Normalised dispersion and cutoff of the asymmetric slab

PROBLEM

A thin-film LiNbO₃ layer on SiO₂ with an air cover is represented by a model slab. A film of index nf fills 0 < x < d. The substrate of index ns fills x < 0, and the cover of index nc fills x > d. All three media are lossless, nonmagnetic, isotropic and unbounded in y and z. Light travels along +z.

Data:
Vacuum wavelength: λ = 1550 nm
Film thickness: d = 600 nm
Film index, assumed: nf = 2.2
Substrate index, assumed: ns = 1.45
Cover index, assumed: nc = 1

The numerical results belong to this model, since they rest on the assumed indices.

Find
(a) the guided modes and the thickness at which each of the first two TE and TM modes appears,
(b) the effective index of each guided mode,
(c) the effective width of each guided TE mode,
(d) the rate at which the effective index of each guided TE mode changes with film thickness.

RESULT

Conventions. The vacuum wavenumber is k₀ = 2π/λ, the propagation constant is β, and neff = β/k₀. TE modes have their electric field along y, and TM modes have their magnetic field along y. Angles are in radians, arctan lies between −π/2 and π/2, and m = 0, 1, 2, … is the mode order. The indices satisfy nf > ns ≥ nc. Define

V = k₀ d √(nf² − ns²)
b = (neff² − ns²)/(nf² − ns²)
a = (ns² − nc²)/(nf² − ns²)

The TE modes satisfy

V √(1−b) = mπ + arctan √(b/(1−b)) + arctan √((b+a)/(1−b)).   (1)

The TM modes satisfy

V √(1−b) = mπ + arctan[(nf/ns)² √(b/(1−b))] + arctan[(nf/nc)² √((b+a)/(1−b))].   (2)

Mode m is guided when V exceeds its cutoff value:

TE: Vm = mπ + arctan √a
TM: Vm = mπ + arctan[(nf/nc)² √a]   (3)

The TM cutoff thus follows from the TE cutoff when a is replaced by a(nf/nc)⁴. With the decay constants ps = k₀√(neff² − ns²) and pc = k₀√(neff² − nc²), the TE effective width and the thickness sensitivity are

w = d + 1/ps + 1/pc   (4)
∂neff/∂d = (nf² − neff²)/(neff w), at fixed λ and fixed indices.   (5)

Answers for the model slab:
(a) The guided modes are TE0, TE1 and TM0. The cutoff thicknesses are 84.3 nm for TE0, 187.3 nm for TM0, 552.7 nm for TE1 and 655.7 nm for TM1.
(b) neff = 2.019 for TE0, 1.488 for TE1 and 1.913 for TM0.
(c) w = 916.2 nm for TE0 and 1563.7 nm for TE1.
(d) ∂neff/∂d = 0.412 µm⁻¹ for TE0 and 1.13 µm⁻¹ for TE1.

PROOF

1. Range of the effective index

Let all fields carry the factor exp[i(βz − ωt)] with β > 0. For TE modes write Ey = E(x). Maxwell's equations give, in each medium of index n,

E″ + (k₀²n² − β²)E = 0.

E is continuous at the interfaces. So is E′, because Hz = E′/(iωμ₀) is continuous. A guided mode is a nonzero solution whose square is integrable over all x. The equation has real coefficients, so E can be chosen real.

Multiplication by E and integration over x gives

∫(k₀²n² − β²)E² dx = ∫(E′)² dx > 0.

Hence neff is smaller than n somewhere, which requires neff < nf. If neff ≤ ns, the substrate solution is sinusoidal or linear in x. Its square is integrable only if it vanishes. Then E and E′ are both zero at x = 0, and E is zero everywhere. A guided mode therefore has ns < neff < nf, which means 0 < b < 1.

2. TE dispersion relation

Let κ = k₀√(nf² − neff²). The solutions that decay outward are

x < 0: E = A exp(ps x)
0 < x < d: E = Ef cos(κx − φs)
x > d: E = C exp[−pc(x − d)]

Here Ef is the amplitude of the cosine. Continuity of E′/E at x = 0 gives κ tan φs = ps, so φs = arctan(ps/κ) can be chosen. At x = d it gives

κ tan(κd − φs) = pc.

With φc = arctan(pc/κ) this becomes

κd = mπ + φs + φc.   (6)

The integer m cannot be negative: κd is positive and φs + φc is less than π, so m > −1.

The definitions of a and b give

nf² − neff² = (nf² − ns²)(1−b)
neff² − ns² = (nf² − ns²)b
neff² − nc² = (nf² − ns²)(b+a)

It follows that κd = V√(1−b), ps/κ = √(b/(1−b)) and pc/κ = √((b+a)/(1−b)). Substitution in (6) yields (1).

3. TM dispersion relation

For TM modes write Hy = H(x). Maxwell's equations give

(H′/n²)′ + (k₀² − β²/n²)H = 0.

H and H′/n² are continuous, the latter because it is proportional to Ez. Multiplication by H and integration gives ∫(k₀² − β²/n²)H² dx = ∫(H′)²/n² dx > 0, so neff < nf again. The substrate argument of step 1 applies with H′/n² in place of E′, and the range 0 < b < 1 is the same.

The film solution is again a cosine with phase φs at the substrate. Continuity of (H′/n²)/H gives

tan φs = (nf/ns)² ps/κ
tan φc = (nf/nc)² pc/κ

Equation (6) holds with these phases, and this is (2).

4. Cutoff

Move both arctangents in (1) or (2) to the left-hand side:

G(b) = V√(1−b) − φs(b) − φc(b) = mπ.

As b rises from 0 to 1, V√(1−b) falls and both phases grow, so G decreases strictly. At b → 0 the substrate phase vanishes and G tends to V − φc(0). At b → 1 both phases tend to π/2 and G tends to −π. For each m ≥ 0 there is therefore one root if V > mπ + φc(0), and none otherwise. Inserting φc(0) for the two polarisations gives (3).

Since nf > nc, the TM cutoff of order m lies above the TE cutoff of the same order when a > 0. It lies below the TE cutoff of order m + 1, because the arctangent is less than π/2. With growing thickness the modes thus appear in the order TE0, TM0, TE1, TM1, and so on.

5. TE effective width

By (6), κd − φs = mπ + φc. The squared field at x = d is therefore Ef² cos²φc, and at x = 0 it is Ef² cos²φs. The three parts of ∫E² dx are

substrate: ½ Ef² cos²φs/ps
film: Ef² [d/2 + sin φs cos φs/(2κ) + sin φc cos φc/(2κ)]
cover: ½ Ef² cos²φc/pc

Because κ = ps/tan φs = pc/tan φc, the two phase terms of the film equal ½ sin²φs/ps and ½ sin²φc/pc. Adding the parts gives

∫E² dx = ½ Ef² (d + 1/ps + 1/pc) = ½ Ef² w.

This defines w as the width over which a uniform squared field Ef²/2 has the same integral, and it proves (4).

6. Thickness sensitivity

At fixed λ and fixed indices, ps² + κ² = k₀²(nf² − ns²) does not depend on d. From cos φs = κ/√(ps² + κ²) and sin φs = ps/√(ps² + κ²) it follows that dφs/dκ = −1/ps. Likewise dφc/dκ = −1/pc. Differentiation of (6) with respect to d gives

κ + d (dκ/dd) = −(1/ps + 1/pc)(dκ/dd), so dκ/dd = −κ/w.

From neff² = nf² − κ²/k₀² one obtains neff ∂neff/∂d = −(κ/k₀²)(dκ/dd) = κ²/(k₀² w). Since κ²/k₀² = nf² − neff², this is (5).

NUMERICAL SOLUTION

(a) Modes and cutoff thicknesses

k₀ = 2π/(1550 nm) = 4.054 µm⁻¹
√(nf² − ns²) = 1.655
V = k₀ d √(nf² − ns²) = 4.024
a = 0.4027

Equation (3) gives the cutoff values

TE0: V₀ = 0.5655
TM0: V₀ = 1.256
TE1: V₁ = 3.707
TM1: V₁ = 4.398

V exceeds the first three and is smaller than the fourth. By the order found in step 4, the guided modes are TE0, TM0 and TE1. The cutoff thickness is Vm/[k₀√(nf² − ns²)], where the denominator is 6.707 µm⁻¹. For TE1 this gives d = 552.7 nm, and the other values follow in the same way. A film with a thickness between 84.3 nm and 187.3 nm would guide TE0 alone.

The horizontal line at the model thickness d = 600 nm crosses the curves of TE0, TM0 and TE1, while the TM1 curve lies wholly above it. Each curve shows the film thickness at which the mode has the effective index neff according to (1) or (2), with λ = 1550 nm, nf = 2.2, ns = 1.45 and nc = 1 held fixed. At the left edge, where neff = ns, the curves start from the cutoff thicknesses.

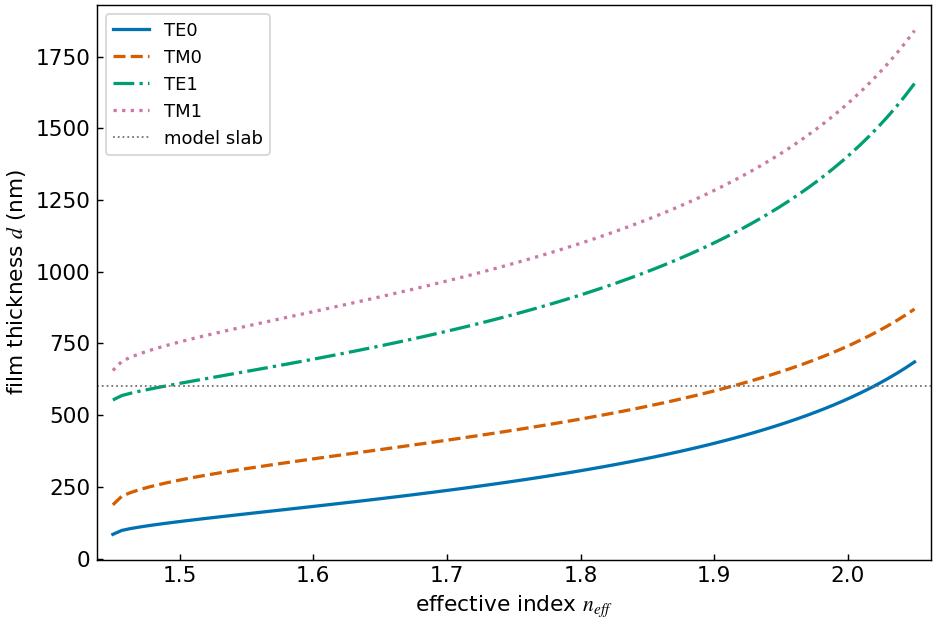

(b) Effective indices

The roots of (1) and (2) at this V are

TE0: b = 0.7215
TE1: b = 0.04062
TM0: b = 0.5686

For TE0 the left side of (1) is V√(1−b) = 2.124. The phases on the right are φs = 1.015 and φc = 1.109. The effective index follows from neff = √[ns² + b(nf² − ns²)]:

TE0: neff = 2.019
TE1: neff = 1.488
TM0: neff = 1.913

(c) Effective widths

TE0: 1/ps = 175.5 nm and 1/pc = 140.6 nm, so w = 916.2 nm.
TE1: 1/ps = 739.7 nm and 1/pc = 223.9 nm, so w = 1563.7 nm.

TE1 is the wider mode. Its b is smaller, so both of its decay lengths are longer.

(d) Thickness sensitivity

TE0: ∂neff/∂d = (nf² − neff²)/(neff w) = 0.7625/(2.019 × 0.9162 µm) = 0.412 µm⁻¹
TE1: ∂neff/∂d = 2.626/(1.488 × 1.564 µm) = 1.13 µm⁻¹

Per nanometre of added film, to first order, neff rises by 4.12 × 10⁻⁴ for TE0 and by 0.00113 for TE1. The larger width of TE1 lowers its sensitivity, but its larger nf² − neff² and smaller neff outweigh this, and TE1 is the more sensitive mode.